Charge gain of a floating body: finding B and M from three charges

STUDENT: My n-channel gate-all-around silicon nanosheet has an isolated body. These transport-calculation results for one ion track are made for the exercise and rounded. They are charge magnitudes in units of e, with independent standard errors:

Q₀ = 125 ± 2: primary electrons reaching the drain
Q₁ = 610 ± 12: total drain charge, impact ionisation off
Q₂ = 1490 ± 45: total drain charge, with ionisation by source-injected electrons on

So the drain multiplication is M = Q₂/Q₁ = 2.44.

LECTURER: Reading that ratio as M ignores feedback. Take these premises. The primary electrons leave an equal hole charge Q₀ in the body. All holes finally exit through the source, and the body returns to its initial charge. Per unit of hole charge that exits, the source injects electron charge B, all of which reaches the drain field. There each unit becomes M units of electron charge and sends M − 1 units of holes back to the body. B is constant and equal in both runs.

Let H be the total hole charge and J the total injected electron charge:

H = Q₀ + (M − 1)J, J = BH.

For B(M − 1) < 1 this gives H = Q₀/[1 − B(M − 1)]. The drain receives

Q_D = Q₀ + MJ = Q₀(1 + B)/[1 − B(M − 1)].

STUDENT: Why isn't the first Q₀ multiplied by M too?

LECTURER: Your third run lets source-injected electrons ionise, not primary ones. The source confirms the sum: it supplies J of electrons and accepts H of holes, and J + H = (1 + B)H = Q_D.

STUDENT: One formula, two unknowns.

LECTURER: And two runs. With ionisation off, M = 1, so Q₁ = Q₀(1 + B) and

B = Q₁/Q₀ − 1 = 3.88.

Dividing the runs gives the loop gain

λ = B(M − 1) = 1 − Q₁/Q₂ = 0.591.

Hence M = 1 + λ/B = 1.152, below your ratio.

This last step, from Q₂ to M, can be read off a plot of Q_D against M, with Q₀ = 125 e and B = 3.88 held fixed. The feedback curve steepens as M grows and reaches Q₂ = 1490 e at M = 1.152, where your reading, Q_D = MQ₁, gives only 703 e.

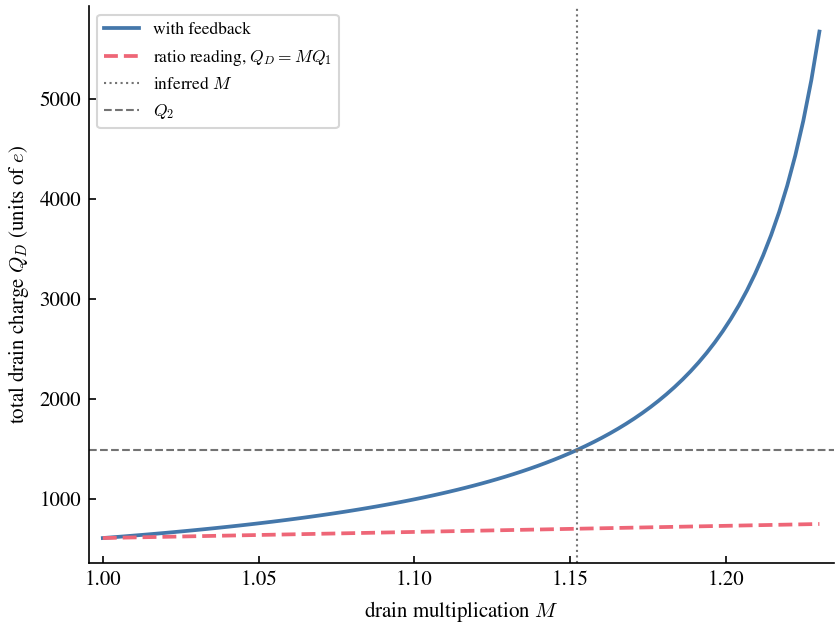

STUDENT: Now the errors. I'd propagate them to B and M − 1, then combine those two in quadrature for λ.

LECTURER: The first step works, the second doesn't. Write rᵢ = σᵢ/Qᵢ, a = Q₁/(Q₁ − Q₀) and b = Q₁/(Q₂ − Q₁). To first order,

δB/B = a(δQ₁/Q₁ − δQ₀/Q₀)
δM/(M − 1) = a δQ₀/Q₀ − (a + b) δQ₁/Q₁ + b δQ₂/Q₂.

Independent data errors then give

σ_B = B a √(r₀² + r₁²) = 0.12
σ_M = (M − 1) √[a²r₀² + (a + b)²r₁² + b²r₂²] = 0.007.

STUDENT: And why not combine them?

LECTURER: They share Q₀ and Q₁, with opposite signs. Adding the two lines cancels every term in a:

δλ/λ = b(δQ₂/Q₂ − δQ₁/Q₁)
σ_λ = λ b √(r₁² + r₂²) = 0.015.

Your quadrature would give 0.034, which is too large.

STUDENT: So how close is this body to runaway?

LECTURER: The linear gain diverges as λ rises to 1. With B held at its inferred value, that happens at M = 1 + 1/B = 1.258. Your sheet has λ = 0.591 ± 0.015 and M = 1.152 ± 0.007.